# Transmission with a misplaced broadening matrix

A single site sits between two semi-infinite chains with one orbital per layer and hopping $t=1$ eV. In this model calculation, the Caroli trace $\mathrm{Tr}[\Gamma_L G\,\Gamma_R G^\dagger]$ combines the site's retarded Green function $G$ with the broadenings $\Gamma_L$ and $\Gamma_R$ due to the leads. Curve B is the correct transmission. For A, one layer of the right lead was moved into the device and $G$ was recomputed, but the old $\Gamma_R$ was placed on the new surface. For C, the same was done on the left. How strongly is the site coupled to each lead? The curves contain the answer, though no axis shows it.

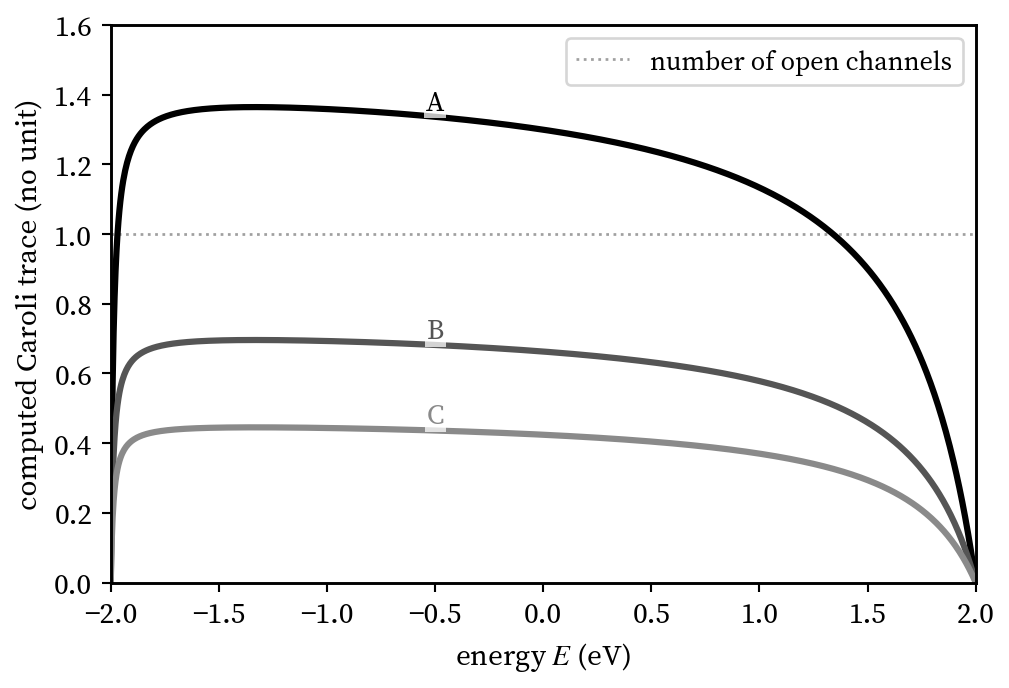

**What is drawn.** The horizontal axis covers the lead band, from $-2$ to $2$ eV. The vertical axis shows the computed trace, from 0 to 1.6, with a tick every 0.2. A dotted horizontal line at 1 marks the number of open channels.

Three solid curves start at zero at the left edge and return to zero at the right. A is black and highest, B dark grey, C lighter grey and lowest. Each climbs almost vertically, bends into a broad, flat maximum near $-1.3$ eV, sinks slowly through the middle of the band and drops ever more steeply beyond about 1 eV.

A crosses the dotted line just inside the lower band edge and again near 1.35 eV; B and C stay below it. Straight below the second crossing, B is about midway between the 0.4 and 0.6 ticks. At $E=0$, A is at about 1.30 and B at about 0.66, while C lies roughly a tenth of the way from the 0.4 tick to the 0.6 tick.

**What it means.** One channel can't transmit more than 1, so A is unphysical between its two crossings. C breaks no such bound, yet it is wrong too. Outside the crossings A also looks acceptable, but it is still about twice as high as B.

That constant ratio measures the contact. If a lead is joined to the site by a hopping of magnitude $c$, its broadening on the site is $(c/t)^2\Gamma_0$, where $\Gamma_0$ is the broadening at a surface inside the uniform chain. After one layer is absorbed, the new surface needs $\Gamma_0$. Keeping the old matrix therefore multiplies the trace by $(c/t)^2$ at every energy in the band.

The dotted line now serves as a ruler. Where A crosses it, $A=1$, so the height of B straight below must be $(t/c_R)^2$. The drawing puts that height at about 0.5:

$$c_R\approx\frac{t}{\sqrt{0.5}}\approx 1.4\ \text{eV}.$$

For the left contact, read C and B at $E=0$ and take $c_L=t\sqrt{C/B}$. Since C lies below B, $c_L$ must come out smaller than $t$.

Even without B, the two faulty curves give the asymmetry of the junction, because the correct transmission cancels: $c_R/c_L=\sqrt{A/C}$, with both heights taken at the same energy.